# Appendix: Resistive damping and the temperature of a mode between two baths

## A.1 One mode, one capacitor, one resistor

A mechanical mode coupled to a biased capacitor exchanges energy with two baths: its own surroundings at temperature $T_m$ and the load resistor at temperature $T_e$. The model treated here has three variables, a displacement, a velocity and a voltage, and its stationary state is found in closed form.

The mode has coordinate $X$, mass $m$, elastic stiffness $k_0$ and viscous damping coefficient $c_m$. It moves one plate of a lumped capacitance $\mathcal C(X)$, which includes the wiring and grows with $X$. An ideal source $V_0$ charges this capacitance through a series resistor $R$. With $V$ the voltage on the capacitor, the force and current balances are

$$
m\ddot X+c_m\dot X+k_0X=\tfrac12V^2\mathcal C'(X)+f,\qquad
\frac{d}{dt}\big[\mathcal C(X)V\big]=\frac{V_0-V}{R}+I_N .
$$

The force $f$ and the current $I_N$ are independent classical white noises of zero mean. The fluctuation–dissipation theorem, applied to each bath at its own temperature, gives

$$
\langle f(t)f(t')\rangle=2c_mk_BT_m\,\delta(t-t'),\qquad
\langle I_N(t)I_N(t')\rangle=\frac{2k_BT_e}{R}\,\delta(t-t').
$$

The static operating point has $V=V_0$ and $k_0X_0=\tfrac12V_0^2\mathcal C'(X_0)$. We put $X=X_0+x$, $V=V_0+v$ and $u=\dot x$, and keep the terms of first order in $x$, $u$ and $v$:

$$
m\dot u=-kx-c_mu+nv+f,\qquad C\dot v=-nu-\frac vR+I_N. \tag{1}
$$

Here $C=\mathcal C(X_0)$, the coupling is $n=V_0\mathcal C'(X_0)$, and $k=k_0-\tfrac12V_0^2\mathcal C''(X_0)$ is the stiffness at fixed voltage. We require $k>0$, so that the bias lies below pull-in. The abbreviations used below are

$$
\omega_0^2=\frac km,\quad \gamma=\frac{c_m}{m},\quad Q_m=\frac{\omega_0}{\gamma},\quad
\tau=RC,\quad r=\omega_0\tau,\quad \kappa^2=\frac{n^2}{kC}.
$$

The undamped mode oscillates at $\omega_0$ when the voltage is fixed ($v=0$). When the charge is fixed ($Cv+nx=0$) it oscillates at $\omega_1=\omega_0\sqrt{1+\kappa^2}$.

## A.2 Electrical damping and the general statement

For a time dependence $e^{i\omega t}$ the circuit equation gives $v=R(I_N-nu)/(1+i\omega\tau)$. With $u=i\omega x$, the electrical force on the mode separates into a damping force, a spring force and a noise force:

$$
nv=-c_e(\omega)\,u-k_e(\omega)\,x+\frac{nR\,I_N}{1+i\omega\tau},
$$

$$
c_e(\omega)=\frac{n^2R}{1+(\omega RC)^2},\qquad
k_e(\omega)=\frac{n^2}{C}\,\frac{(\omega RC)^2}{1+(\omega RC)^2}. \tag{2}
$$

Since $1+y^2\ge 2y$ for $y=\omega RC$, the damping at a given frequency obeys

$$
c_e(\omega)\le\frac{n^2}{2\omega C}, \tag{3}
$$

with equality at the matched load $R=1/(\omega C)$.

Spectral densities are one-sided and per hertz, so that $f$ has density $4k_BT_mc_m$ and $I_N$ has density $4k_BT_e/R$. Multiplying the latter by $n^2R^2/(1+\omega^2\tau^2)$ gives $4k_BT_ec_e(\omega)$. The total force noise and the velocity variance are therefore

$$
S_F(\omega)=4k_B\big[c_mT_m+c_e(\omega)T_e\big], \tag{4}
$$

$$
\langle u^2\rangle=\int_0^\infty\frac{d\omega}{2\pi}\,
\frac{\omega^2S_F(\omega)}{[k+k_e(\omega)-m\omega^2]^2+\omega^2[c_m+c_e(\omega)]^2}. \tag{5}
$$

The general statement for a narrow resonance follows by dropping $k_e$ and replacing $c_e(\omega)$ by its value at $\omega_0$. From here on, $c_e$ without an argument means $c_e(\omega_0)$. The integral

$$
\int_0^\infty\frac{\omega^2\,d\omega}{(\omega_0^2-\omega^2)^2+\Gamma^2\omega^2}=\frac{\pi}{2\Gamma},
$$

taken with $\Gamma=(c_m+c_e)/m$, then gives $m\langle u^2\rangle=k_BT_g$, where

$$
T_g=\frac{c_mT_m+c_eT_e}{c_m+c_e},\qquad
\frac{c_e}{c_m}=\kappa^2Q_m\,\frac{r}{1+r^2}. \tag{6}
$$

The next section solves Eq. (1) without these two replacements.

## A.3 The stationary state in closed form

The vector $(x,u,v)$ obeys a linear Langevin equation with drift matrix $A$ and noise matrix $D$:

$$
A=\begin{pmatrix}0&1&0\\-\omega_0^2&-\gamma&n/m\\0&-n/C&-1/\tau\end{pmatrix},\qquad
D=\operatorname{diag}\!\left(0,\ \frac{2c_mk_BT_m}{m^2},\ \frac{2k_BT_e}{RC^2}\right).
$$

The eigenvalues $s$ of $A$ solve

$$
(s^2+\gamma s+\omega_0^2)(1+s\tau)+\frac{n^2R}{m}\,s
=\tau s^3+(1+\gamma\tau)s^2+(\gamma+\omega_1^2\tau)s+\omega_0^2=0 .
$$

All coefficients of the cubic are positive, and $(1+\gamma\tau)(\gamma+\omega_1^2\tau)>\tau\omega_0^2$. By the Routh–Hurwitz criterion every root has a negative real part, so the second moments relax to a unique stationary state. To first order in $\gamma$ and $n^2$ the root near $i\omega_0$ is

$$
s=i\omega_0-\frac\gamma2-\frac{n^2R}{2m(1+i\omega_0\tau)} .
$$

At this order the energy of a free oscillation decays at the rate $-2\operatorname{Re}s=(c_m+c_e)/m$, in agreement with Eq. (2).

The stationary covariance matrix $\Sigma$ solves the Lyapunov equation $A\Sigma+\Sigma A^{\mathsf T}+D=0$, which has six independent entries. We assign a temperature to each of the three energy stores and define a power:

$$
k_BT_x=k\langle x^2\rangle,\quad k_BT_u=m\langle u^2\rangle,\quad
k_BT_v=C\langle v^2\rangle,\quad P=n\langle uv\rangle .
$$

$P$ is the mean rate at which the electrical force works on the mode, positive for flow from the circuit to the mode. The entries $xx$, $xv$ and $xu$ of the Lyapunov equation give, in that order,

$$
\langle xu\rangle=0,\qquad \langle xv\rangle=\tau\langle uv\rangle,\qquad
k_B(T_x-T_u)=\tau P. \tag{7}
$$

With these relations, the entries $vv$, $uv$ and $uu$ become

$$
\begin{aligned}
k_B(T_e-T_v)&=\tau P,\\
k_B(T_v-T_u)&=\frac{m\,(1+\gamma\tau+\omega_0^2\tau^2)}{n^2R}\,P,\\
k_B(T_u-T_m)&=\frac{m}{c_m}\,P .
\end{aligned} \tag{8}
$$

The same power thus crosses three temperature drops in series: from resistor to capacitor, from capacitor to mode, and from mode to mechanical bath. We add the first two lines and use $n^2R\tau/m=\kappa^2\omega_0^2\tau^2$. The sum is $k_B(T_e-T_u)=mP/c_*$, with

$$
c_*=\frac{n^2R}{1+\gamma\tau+\omega_1^2\tau^2}. \tag{9}
$$

Combining this sum with the third line gives the kinetic temperature and the heat flow:

$$
T_u=\frac{c_mT_m+c_*T_e}{c_m+c_*},\qquad
P=\frac{k_B(T_e-T_m)}{m}\,\frac{c_mc_*}{c_m+c_*}. \tag{10}
$$

The remaining two temperatures follow from Eqs. (7) and (8):

$$
T_x-T_u=T_e-T_v=\frac{r}{Q_m}\,(T_u-T_m). \tag{11}
$$

Equations (9)–(11) hold for any positive $Q_m$, $\kappa^2$ and $R$ in the linear model. For $T_e=T_m$ they give $P=0$ and $T_x=T_u=T_v=T_m$, which is equipartition.

## A.4 Comparison with the general statement

The kinetic temperature (10) has the form of the weighted mean (6), with $c_*$ in place of $c_e$. The ratio of the two weights is

$$
\frac{c_e}{c_*}=1+\epsilon,\qquad
\epsilon=\frac{r/Q_m+\kappa^2r^2}{1+r^2}<\frac{1}{2Q_m}+\kappa^2 . \tag{12}
$$

As a function of the load, $c_*$ peaks at $\tau=1/\omega_1$. Its peak value is $n^2/[C(2\omega_1+\gamma)]$, which lies below the bound (3) at $\omega_0$ and tends to it for large $Q_m$ and small $\kappa^2$.

Subtracting Eq. (10) from Eq. (6) gives the error of the general statement:

$$
T_g-T_u=\epsilon\,\frac{c_m}{c_m+c_e}\,(T_u-T_m). \tag{13}
$$

Because $T_u$ lies between the bath temperatures, this difference is at most $\epsilon\,|T_e-T_m|$ in magnitude.

For the displacement temperature, Eq. (10) gives $|P|\le k_B|T_e-T_m|\,c_*/m$, and Eq. (9) gives $c_*\tau/m<\kappa^2/(1+\kappa^2)$. Equation (7) then yields

$$
|T_x-T_u|\le\frac{\kappa^2}{1+\kappa^2}\,|T_e-T_m| . \tag{14}
$$

The stationary state reaches this bound in the limit $R\to\infty$. In that limit $T_g$ and $T_u$ tend to $T_m$, whereas $T_x$ tends to $T_m+\kappa^2(T_e-T_m)/(1+\kappa^2)$, whatever the value of $Q_m$. A high quality factor by itself therefore does not give the mode a single temperature.

The differences $T_g-T_u$ and $T_x-T_u$ both have the sign of $T_e-T_m$, so $|T_x-T_g|$ cannot exceed the larger of their magnitudes. For every load, then,

$$
|T_u-T_g|,\ |T_x-T_g|\ \le\ \left(\frac1{2Q_m}+\kappa^2\right)|T_e-T_m| . \tag{15}
$$

The weighted mean (6) gives both $T_u$ and $T_x$ to within a small fraction of $|T_e-T_m|$ when $Q_m\gg1$ and $\kappa^2\ll1$. The product $\kappa^2Q_m$ may have any value.

## A.5 A silicon nanobeam wired to a warm load

Consider a doubly clamped beam at $T_m$ = 4 K, biased at $V_0$ = 2 V through a load at $T_e$ = 300 K. The model beam has an assumed length $L$ = 20 µm, an assumed thickness $b$ = 200 nm in the direction of motion, an assumed height $H$ = 300 nm and an assumed gap $d$ = 100 nm to a side electrode. We also assume a density $\rho$ = 2300 kg/m³, a quality factor $Q_m$ = 100000 at the operating point and a wiring capacitance $C_p$ = 100 pF. The numbers that follow belong to this model.

The beam axis lies along [100]. The compiled elastic constants of silicon are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated), and the model uses them at $T_m$. Young's modulus for uniaxial stress along this axis is $E=(C_{11}-C_{12})(C_{11}+2C_{12})/(C_{11}+C_{12})$, or 130 GPa.

We restrict the deflection to the single basis function $X\sin^2(\pi z/L)$, where $z$ runs along the beam. The kinetic and bending energies of an Euler–Bernoulli beam without axial tension give

$$
m=\tfrac38\rho bHL,\qquad k_0=\frac{2\pi^4E}{L^3}\,\frac{Hb^3}{12}.
$$

Each element of the beam is taken to form a parallel-plate capacitor with the electrode, without fringing field:

$$
\mathcal C(X)=C_p+\int_0^L\frac{\varepsilon_0H\,dz}{d-X\sin^2(\pi z/L)}
=C_p+\frac{C_0}{\sqrt{1-X/d}},\qquad C_0=\frac{\varepsilon_0HL}{d}.
$$

With $\xi=X_0/d$, the operating point, coupling and stiffness are given by

$$
\xi(1-\xi)^{3/2}=\frac{C_0V_0^2}{4k_0d^2},\qquad
n=\frac{C_0V_0}{2d\,(1-\xi)^{3/2}},\qquad
k=k_0\,\frac{1-5\xi/2}{1-\xi}.
$$

The stable root has $\xi<2/5$, and here it is $\xi$ = 0.0979. The parameters of Eq. (1) take the following values.

| Quantity | Value |
|---|---|
| $m$ | 1.04 × 10⁻¹⁵ kg |
| $k$ | 0.530 N/m |
| $\omega_0/2\pi$ | 3.60 MHz |
| $c_m$ | 2.34 × 10⁻¹³ kg/s |
| $n$ | 6.20 × 10⁻⁹ N/V |
| $\kappa^2$ | 7.25 × 10⁻⁷ |

Equation (15) limits the error of $T_g$ to 0.0017 K for any load. The next table evaluates Eqs. (6), (10), (11) and (13) for four loads, of which the second is the matched load $1/(\omega_0C)$.

| $R$ (Ω) | $c_e/c_m$ | $T_g$ (K) | $T_g-T_u$ (K) | $T_x-T_u$ (K) | $P$ (W) |
|---|---|---|---|---|---|
| 50 | 0.00810 | 6.38 | 2.7 × 10⁻⁶ | 2.7 × 10⁻⁶ | 7.4 × 10⁻²¹ |
| 442 | 0.0363 | 14.4 | 5.4 × 10⁻⁵ | 1.0 × 10⁻⁴ | 3.2 × 10⁻²⁰ |
| 5000 | 0.00636 | 5.87 | 3.0 × 10⁻⁶ | 2.1 × 10⁻⁴ | 5.8 × 10⁻²¹ |
| 1.0 × 10⁹ | 3.20 × 10⁻⁸ | 4.00 | 6.9 × 10⁻¹² | 2.1 × 10⁻⁴ | 3.0 × 10⁻²⁶ |

At the matched load the resistor adds 3.6 percent to the damping, yet it raises the mode to 14.4 K, more than three times the bath temperature. The two effects differ because $c_e$ enters the damping beside $c_m$, while $c_eT_e$ enters the noise beside $c_mT_m$. In the last row $T_x-T_u$ lies within one percent of the bound (14) and exceeds $T_u-T_m$ by the factor $r/Q_m$ = 22.6.

The temperature differences $T_u-T_m$, $T_x-T_u$ and $T_g-T_u$ of the model beam are plotted against the load, with $T_m$ = 4 K and $T_e$ = 300 K held fixed. The heating $T_u-T_m$ and the error $T_g-T_u$ both peak near the matched load, and the error stays well below the bound (15) throughout. The difference $T_x-T_u$ instead levels off at the bound (14), 2.1 × 10⁻⁴ K, and overtakes $T_u-T_m$ at $r=Q_m$, a load of 4.4 × 10⁷ Ω.

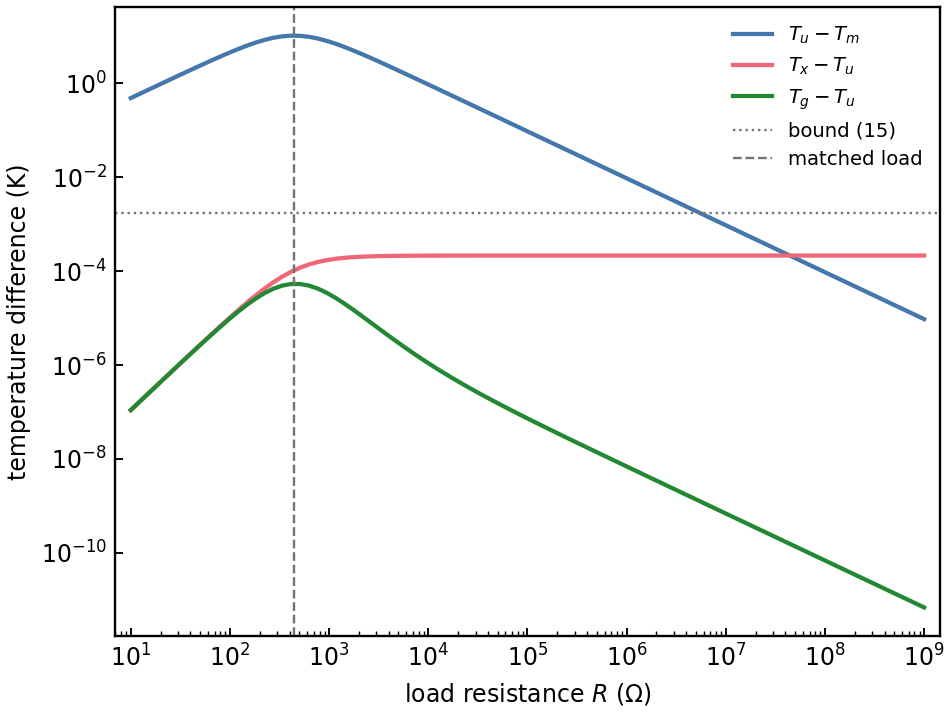

Equation (4) sets the thermal limit to the detection of a force acting on the mode at $\omega_0$. The mechanical bath alone gives $\sqrt{S_F}$ = 7.19 × 10⁻¹⁸ N/√Hz, and the matched load raises this to 1.39 × 10⁻¹⁷ N/√Hz. By Eq. (6), the resistor supplies more force noise than the mechanical bath when

$$
\frac{2ar}{1+r^2}>1,\qquad a=\frac{\kappa^2Q_mT_e}{2T_m}.
$$

For $a>1$ this holds in the interval $a-\sqrt{a^2-1}<r<a+\sqrt{a^2-1}$. The model beam has $a$ = 2.72, so the resistor dominates the force noise for loads between 84.2 Ω and 2320 Ω.

## A.6 Convergence at a fixed damping ratio

To display the approach to the general statement, take an assumed family of modes with $r=1$ and $\kappa^2=1/Q_m$, between the same two baths. Every member has $c_e/c_m=1/2$, so Eq. (6) assigns all of them the temperature $T_g=T_m+(T_e-T_m)/3$, which is 102.7 K. Equations (9)–(12) give instead $\epsilon=1/Q_m$ and

$$
T_u=T_m+\frac{Q_m}{3Q_m+2}(T_e-T_m),\qquad
T_x=T_m+\frac{Q_m+1}{3Q_m+2}(T_e-T_m),\qquad
T_v=T_e-\frac{T_e-T_m}{3Q_m+2}.
$$

| $Q_m$ (assumed) | $T_u$ (K) | $T_x$ (K) | $T_v$ (K) |
|---|---|---|---|
| 1 | 63.2 | 122.4 | 240.8 |
| 10 | 96.5 | 105.8 | 290.8 |
| 100 | 102.0 | 103.0 | 299.0 |
| 1000 | 102.6 | 102.7 | 299.9 |

In this family $T_u$ lies below $T_g$ and $T_x$ lies above it, and both differences fall as $1/Q_m$ for large $Q_m$. In the limit the capacitor takes the temperature of the resistor, and the mode takes the single temperature $(c_mT_m+c_eT_e)/(c_m+c_e)$.